\section*{Specific on-resistance of a 100 V p-type silicon drift layer}

I want the on-resistance times area, $R$, of a uniformly doped p-type layer that blocks a voltage $V$. I derive it twice, first by integrating the field and then by counting charge and stretching a reference layer.

\subsection*{Premises and conventions}

The layer has acceptor density $N$, all ionised, and permittivity $\varepsilon$. One face meets a heavily doped n region, which I idealise as dropping no voltage. The other face is an ideal p contact. The problem is one-dimensional, and $V$ is the whole potential drop across the depleted layer, built-in part included.

The thickness $W$ equals the depletion width at breakdown. This is my meaning of non-punch-through here: the depletion edge just reaches the contact when the avalanche sets in. In the on-state the whole layer is neutral, with hole density $N$ and constant hole mobility $\mu$, and current flows straight through its thickness.

I write $F$ for the magnitude of the field and $F_c$ for its peak at breakdown. Electrons and holes share one local ionisation coefficient,
\begin{equation}
\alpha(F)=\alpha_0\left(\frac{F}{F_0}\right)^{n},\qquad n>1,
\label{alpha}
\end{equation}
and breakdown means that the integral of $\alpha$ across the layer equals 1.

For numbers I take the compiled relative permittivity of silicon, 11.7 (Ioffe Institute). The rest are assumed model parameters: $\mu=450$ cm$^2$/(V s), $\alpha_0=0.4$ per $\mu$m, $F_0=30$ V/$\mu$m and $n=7$. The numerical results therefore belong to this model layer.

\subsection*{Route 1: integrate the field}

I measure $x$ from the depletion edge towards the junction at $x=W$. The acceptor charge is negative and the field points from the n side into the layer, towards smaller $x$. Its magnitude therefore obeys $dF/dx=qN/\varepsilon$, with $F(0)=0$. Hence
\begin{equation}
F(x)=\frac{qN}{\varepsilon}x,\qquad F_c=\frac{qNW}{\varepsilon},\qquad V=\int_0^W F\,dx=\frac{F_cW}{2}.
\label{poisson}
\end{equation}
Solving for the two design quantities gives
\begin{equation}
W=2\,\frac{V}{F_c},\qquad N=\frac{\varepsilon F_c}{qW}=\frac{\varepsilon F_c^2}{2qV}.
\label{design}
\end{equation}
The conducting layer has resistivity $1/(q\mu N)$, so
\begin{equation}
R=\frac{W}{q\mu N}=\frac{4V^2}{\varepsilon\mu F_c^3}.
\label{ron}
\end{equation}
The denominator $B=\varepsilon\mu F_c^3$ is the Baliga figure of merit. At given $V$, a larger $B$ means a proportionally smaller $R$.

Equation (\ref{ron}) does not yet say how $R$ scales with $V$, because $F_c$ depends on $V$ too. I put the linear field into the breakdown condition:
\begin{equation}
1=\int_0^W\alpha_0\left(\frac{F_c\,x}{F_0W}\right)^{n}dx=\frac{\alpha_0W}{n+1}\left(\frac{F_c}{F_0}\right)^{n}.
\label{ion}
\end{equation}
With $V=F_cW/2$ this becomes
\begin{equation}
F_c=F_0\left(\frac{V_0}{V}\right)^{1/(n-1)},\qquad V_0=\frac{(n+1)F_0}{2\alpha_0}.
\label{fc}
\end{equation}
So $V_0$ is the blocking voltage at which the critical field equals $F_0$, and layers for higher voltage break down at a lower peak field. Inserting (\ref{fc}) in (\ref{ron}) adds $3/(n-1)$ to the exponent of $V$:
\begin{equation}
R=\frac{4V_0^2}{\varepsilon\mu F_0^3}\left(\frac{V}{V_0}\right)^{(2n+1)/(n-1)}.
\label{law}
\end{equation}

Now the numbers for $V=100$ V. Equation (\ref{fc}) gives $V_0=300$ V and $F_c=36.0$ V/$\mu$m. From (\ref{design}) I get $W=5.55$ $\mu$m and $N=4.20 \times 10^{15}$ cm$^{-3}$. The figure of merit is $B=0.218$ W/$\mu$m$^2$, and
\begin{equation}
R=1.83\ \mathrm{m\Omega\,cm^2}.
\label{number}
\end{equation}
The exponent in (\ref{law}) is 2.5, so the model's limit line reads
\begin{equation}
R=1.83\ \Omega\,\mu\mathrm{m}^2\times\left(\frac{V}{\mathrm{V}}\right)^{2.5}.
\label{line}
\end{equation}
Doubling the blocking voltage multiplies $R$ by 5.66. At a fixed critical field the factor would be 4; the excess comes from the fall of $F_c$.

How far does the voltage dependence of $F_c$ move the limit line away from a simple square law? The figure shows $R$ against $V$ from (\ref{law}) and, for comparison, from (\ref{ron}) with $F_c$ held at $F_0=30$ V/$\mu$m, both for $\varepsilon/\varepsilon_0=11.7$, $\mu=450$ cm$^2$/(V s), $\alpha_0=0.4$ per $\mu$m and $n=7$. The lines cross at $V_0=300$ V: below it the square law overestimates $R$, and above it the square law underestimates $R$ by a factor that grows with voltage.

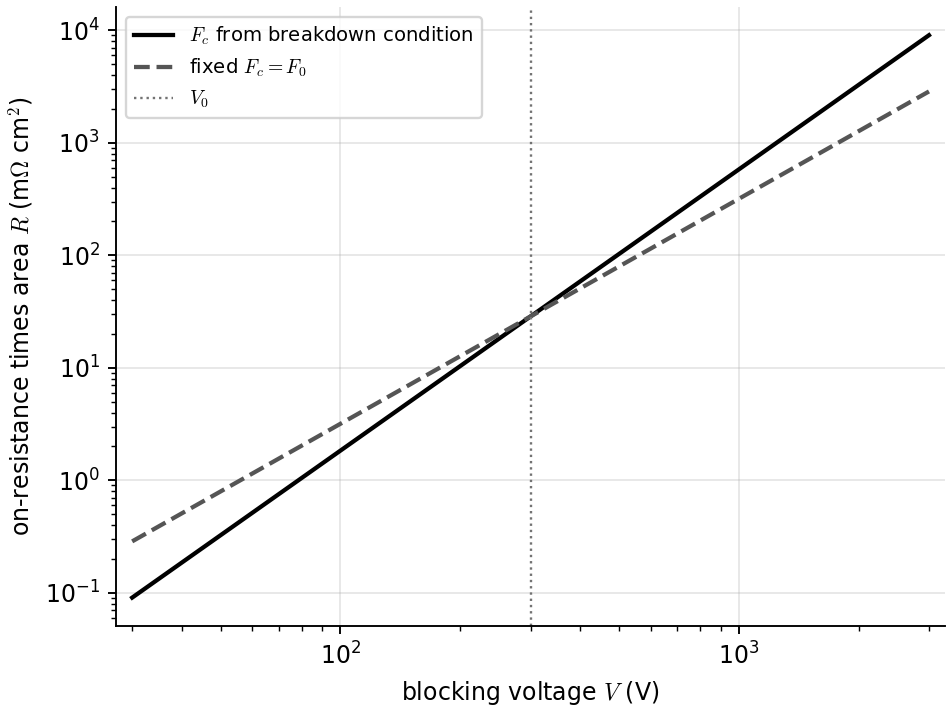

\subsection*{Route 2: count charge, then stretch a reference layer}

I start again from the premises, without solving for the potential or integrating the ionisation coefficient.

\paragraph{On-state.} The layer holds mobile charge $Q=qNW$ per area. A small voltage $v$ across it moves the holes at speed $\mu v/W$, so they cross in a time $W^2/(\mu v)$. One charge $Q$ passes per crossing time, hence
\begin{equation}
J=\frac{Q\mu v}{W^2},\qquad R=\frac{v}{J}=\frac{W^2}{\mu Q}.
\label{transit}
\end{equation}

\paragraph{Blocking state.} With the holes gone, the acceptors expose a charge of the same magnitude $Q$. Gauss's law for the whole layer gives $F_c=Q/\varepsilon$.

For the voltage I pair each thin sheet of acceptors with its counter-charge at the junction. A sheet with charge $dQ$ at distance $d$ from the junction forms a parallel-plate capacitor and contributes $d\,dQ/\varepsilon$. The sum is $Q/\varepsilon$ times the mean distance of the charge, which is $W/2$ by symmetry. Thus $V=QW/(2\varepsilon)=F_cW/2$. Putting $W=2(V/F_c)$ and $Q=\varepsilon F_c$ into (\ref{transit}) yields
\begin{equation}
R=\frac{4V^2}{\varepsilon\mu F_c^3}.
\label{ron2}
\end{equation}

\paragraph{Stretching.} Suppose one layer is just at breakdown. I stretch all its lengths by a factor $\lambda$ and multiply its field everywhere by $\lambda^{-1/n}$. Then $\alpha$ changes by $\lambda^{-1}$, the product $\alpha\,dx$ is unchanged, and the new layer is also just at breakdown. The other quantities change as
\begin{equation}
V\to\lambda^{(n-1)/n}V,\qquad Q\to\lambda^{-1/n}Q,\qquad R\to\lambda^{2+1/n}R.
\label{scale}
\end{equation}
Eliminating $\lambda$ gives $R\propto V^{(2n+1)/(n-1)}$.

\paragraph{Reference layer.} One member of the family fixes the prefactor. I choose the one with peak field $F_0$ and call its thickness $W_0$. By Gauss's law, the field at a fraction $u$ of the way from the depletion edge to the junction is $uF_0$. The breakdown condition is then $\alpha_0W_0\langle u^n\rangle=1$, where the average runs over positions in the layer.

For integer $n$ I obtain the average by a symmetry argument. I pick $n+1$ points independently and uniformly in the layer. If the last one lies at $u$, the other $n$ all lie at lower field with probability $u^n$. So $\langle u^n\rangle$ is the probability that the last point has the highest field. No point is preferred, and this probability is $1/(n+1)$. Therefore
\begin{equation}
W_0=\frac{n+1}{\alpha_0},\qquad V_0=\frac{F_0W_0}{2},\qquad R_0=\frac{W_0^2}{\varepsilon\mu F_0},
\label{ref}
\end{equation}
and the stretched family obeys
\begin{equation}
R=R_0\left(\frac{V}{V_0}\right)^{(2n+1)/(n-1)}.
\label{law2}
\end{equation}
Since $V_0=F_0W_0/2$, the prefactor $R_0$ equals $4V_0^2/(\varepsilon\mu F_0^3)$, and (\ref{law2}) is (\ref{law}).

In numbers, the reference layer is 20.0 $\mu$m thick, blocks 300 V and has $R_0=28.6$ m$\Omega\,$cm$^2$. Reaching 100 V takes $\lambda=(V/V_0)^{n/(n-1)}=0.278$. The thickness becomes 5.55 $\mu$m and the resistance 1.83 m$\Omega\,$cm$^2$, in agreement with Route 1.

\subsection*{What each route assumes}

Both routes use the common premises: uniform, fully ionised doping, planar geometry, a layer that ends at the depletion edge, and a neutral on-state. Equations (\ref{ron}) and (\ref{ron2}) need $\mu$ at one doping. The power law needs the same $\mu$ for every layer on the line, because $N$ changes with $V$.

Route 1 needs the field at every point, and in return its prefactor holds for any real $n>1$. Route 2 needs integer $n$ for its symmetry argument. Its stretching step, however, needs neither integer $n$ nor uniform doping: for a profile $N(x)$ stretched along with the layer, $R=\int dx/(q\mu N)$ still changes by $\lambda^{2+1/n}$. The exponent thus survives a change of doping shape, while the coefficient does not.

That last point settles what kind of limit this is. Let the field rise monotonically from 0 to a prescribed peak $F_c$, and let $g=dx/dF$, so that $N=\varepsilon/(qg)$. The Cauchy--Schwarz inequality gives
\begin{equation}
V^2=\left(\int_0^{F_c}Fg\,dF\right)^2\le\frac{F_c^3}{3}\int_0^{F_c}g^2\,dF=\frac{F_c^3}{3}\,\varepsilon\mu R .
\label{cs}
\end{equation}
Hence $R\ge3V^2/(\varepsilon\mu F_c^3)$, with equality for $g\propto F$, a doping that grows without bound at the depletion edge. The coefficient 4 is the value for the uniform non-punch-through layer; it is not a lower bound over all doping profiles with the same peak field.